\section*{End stress in an oxidised Sn stripe: what moves it?}

I describe a model Sn stripe of length $L$, occupying $-L/2\le x\le L/2$, by a stress $\sigma(x,t)$ that is positive in tension. The electron wind pushes atoms towards $-x$. I write $G>0$ for the stress gradient that would stop the atomic flux, so the flux towards $+x$ is proportional to $\partial\sigma/\partial x-G$. Accumulating atoms make the stress more compressive, and creep removes stress at the rate $\sigma/\tau$:
\begin{equation}
\frac{\partial\sigma}{\partial t}=K\frac{\partial}{\partial x}\left(\frac{\partial\sigma}{\partial x}-G\right)-\frac{\sigma}{\tau}.
\label{eq:balance}
\end{equation}
I take $K$, $G$ and $\tau$ as uniform and independent of stress, and both ends as blocked. The surface oxide enters through $\tau$ alone: slower relaxation means larger $\tau$.

\textbf{Question.} Starting from one reference stripe, I make one change at a time: (A) a tighter oxide multiplies $\tau$ by 4; (B) a leakier oxide divides $\tau$ by 4; (C) the length doubles; (D) the current density doubles at fixed temperature. Which way does the steady end stress move, and by what factor?

\subsection*{The result I need}

In the steady state, with $\lambda=\sqrt{K\tau}$, equation (\ref{eq:balance}) becomes $\lambda^2\sigma''=\sigma$. Its general solution is $A\sinh(x/\lambda)+B\cosh(x/\lambda)$. Zero flux requires $\sigma'=G$ at both ends. Subtracting the two end conditions gives $B=0$; either one then fixes $A$:
\begin{equation}
\sigma(x)=G\lambda\,\frac{\sinh(x/\lambda)}{\cosh(L/2\lambda)}.
\label{eq:profile}
\end{equation}
The tensile end therefore carries
\begin{equation}
\sigma_{\mathrm e}=G\lambda\tanh u,\qquad u=\frac{L}{2\lambda}.
\label{eq:end}
\end{equation}
Since $\tanh u<1$ and $\tanh u<u$ for $u>0$, I have two ceilings:
\begin{equation}
\sigma_{\mathrm e}<G\lambda,\qquad \sigma_{\mathrm e}<\frac{GL}{2}.
\label{eq:ceilings}
\end{equation}
The first is set by creep, the second by length.

For the reference I use assumed model parameters: $L=$ 60 $\mu$m, $K=$ 0.1 $\mu$m$^2$/s, $\tau=$ 4000 s and $G=$ 0.5 MPa/$\mu$m. They give $\lambda=$ 20 $\mu$m, $u=$ 1.50 and $\sigma_{\mathrm e}=$ 9.05 MPa. The ceilings are $G\lambda=$ 10 MPa and $GL/2=$ 15 MPa.

\subsection*{Reasoning first}

\textbf{A: up, but by less than $\lambda$.} Stress survives longer, so it should build up further. The length $\lambda$ doubles, but the ceiling $GL/2$ stays put. The sign follows from
\begin{equation}
\frac{d\sigma_{\mathrm e}}{d\lambda}=G\,\frac{\sinh 2u-2u}{2\cosh^2u}>0,
\label{eq:slope}
\end{equation}
because $\sinh y>y$ for $y>0$. The factor must lie between 1 and $u/\tanh u=$ 1.66.

\textbf{B: down, to slightly more than half.} Now $\lambda$ halves. The hyperbolic tangent in (\ref{eq:end}) rises, so the factor exceeds $1/2$. The lowered creep ceiling keeps it below $1/(2\tanh u)=$ 0.552.

\textbf{C: up, weakly.} The creep ceiling does not know about $L$, and the reference already sits at a fraction 0.905 of it. The factor lies between 1 and $1/\tanh u=$ 1.10.

\textbf{D: up, by 2.} I take $G$ proportional to current density, with $K$ and $\tau$ held fixed. Equation (\ref{eq:end}) is linear in $G$.

\subsection*{Then the calculation}

Let $r$ be the new end stress divided by the reference value. The identity $\tanh 2y=2\tanh y/(1+\tanh^2y)$ turns the ratios into
\begin{equation}
\begin{aligned}
r_A&=\frac{2\tanh(u/2)}{\tanh u}=1+\tanh^2\frac{u}{2},\\
r_B&=\frac{\tanh 2u}{2\tanh u}=\frac{1}{1+\tanh^2u},\\
r_C&=\frac{\tanh 2u}{\tanh u}=\frac{2}{1+\tanh^2u},\qquad r_D=2.
\end{aligned}
\label{eq:ratios}
\end{equation}
Here $u$ is the reference value throughout.

\begin{center}
\begin{tabular}{llcc}
Change & Sign & $r$ & New $\sigma_{\mathrm e}$ (MPa)\\
\hline
A: $\tau\to4\tau$ & up & 1.40 & 12.7\\
B: $\tau\to\tau/4$ & down & 0.550 & 4.98\\
C: $L\to2L$ & up & 1.10 & 9.95\\
D: $G\to2G$ & up & 2 & 18.1
\end{tabular}
\end{center}

All four values agree with the signs and bounds I reasoned out.

\subsection*{One change after another}

What if I double the length after the oxide has already quadrupled $\tau$? By reasoning, the creep ceiling has moved up, so length should matter more than in C. By calculation, $L$ and $\lambda$ have both doubled relative to the reference, so $u$ is back at its old value and $\sigma_{\mathrm e}$ is twice the reference stress. The length step alone contributes
\begin{equation}
\frac{2}{r_A}=\frac{2}{1+\tanh^2(u/2)},
\label{eq:second}
\end{equation}
which is 1.43, against 1.10 for the same step in C.

$L$ is varied in the plot of the end stress $\sigma_{\mathrm e}$, with $K=$ 0.1 $\mu$m$^2$/s and $G=$ 0.5 MPa/$\mu$m held fixed and one curve for each of the three relaxation times. Short stripes follow the length ceiling $GL/2$, and each curve then bends away towards its own creep ceiling, later for larger $\tau$. Between the two marked lengths the reference curve is almost flat, while the curve for $4\tau$ still climbs clearly.

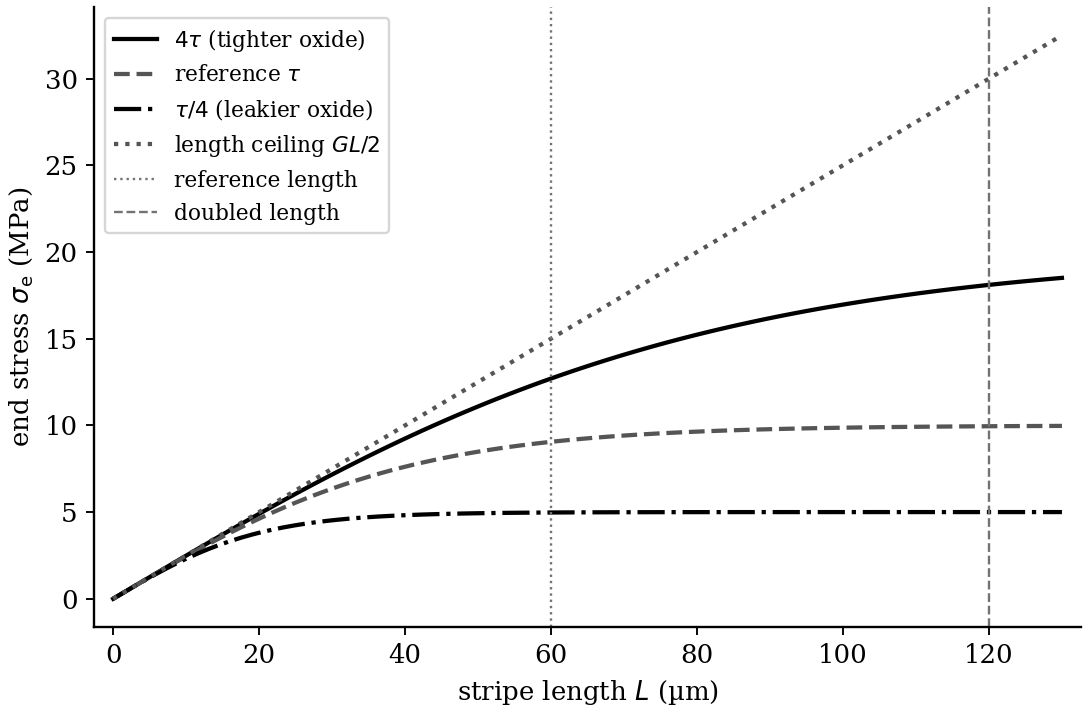

If I instead keep the original length and let $\tau\to\infty$, the end stress rises towards $GL/2$. In this model, no slowing of relaxation can raise the reference end stress by as much as the factor 1.66; the quadrupled $\tau$ already delivers 1.40.